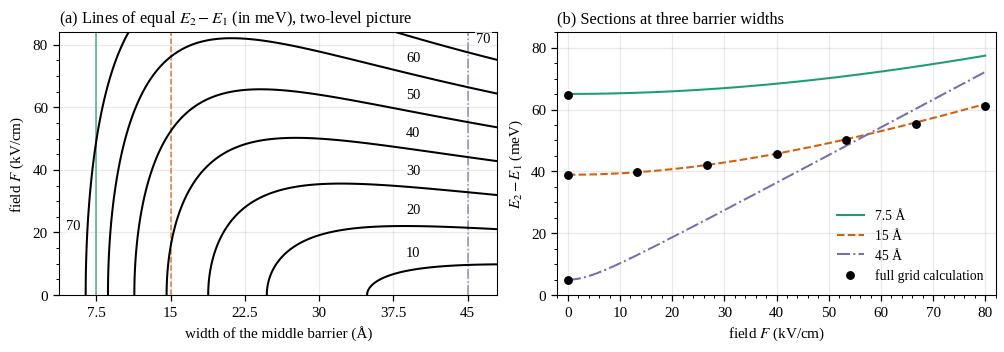

An electron moves in two equal wells, each 45 Å wide, separated by a barrier. The black dots in panel (b) come from a full effective-mass calculation on a grid. Read the three at zero field, each at the start of its curve:

| Barrier width $w$ (Å) | Gap $\Delta = E_2-E_1$ (meV, ±0.5) | $\ln(\Delta/\text{meV})$ |
|---|---|---|
| 7.5 | 65 | 4.17 |
| 15 | 39 | 3.66 |
| 45 | 5 | 1.61 |

The logarithm falls by 0.51 over the first 7.5 Å and by 2.05 over the next 30 Å. Both steps give the same rate, 0.068 per Å, so the gap shrinks exponentially with barrier width.

Panel (a) shows this rate as a length. Follow the 40, 20 and 10 meV lines down to zero field: their feet are evenly spaced, and each space is the width that halves the gap. Divide $\ln 2$ by the spacing you read, and the rate from the table returns.

That rate leads to an energy plotted nowhere. The two wells are coupled by the *amplitude* that leaks through the barrier, so $\Delta \propto e^{-\kappa w}$, where $\kappa$ is the decay constant of the wave function itself. (The probability density would decay at $2\kappa$.) A faster decay means a level lying deeper below the barrier top:

$$V-E=\frac{\hbar^2\kappa^2}{2m}$$

With $\hbar^2/2m_0 = 3.81$ eV Å² and the barrier mass $m = 0.0952\,m_0$,

$$V-E\approx\frac{3.81\times0.068^2}{0.0952}\ \text{eV}\approx0.19\ \text{eV}.$$

The barrier top is 0.275 eV above the well floor, which puts the pair of levels, on average, about 0.085 eV above the floor. The reading errors make this uncertain by some 0.02 eV.

Both panels give only differences between two levels. How those differences respond to barrier width also tells how high the pair sits in its wells.

A run of the calculation behind this needed 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
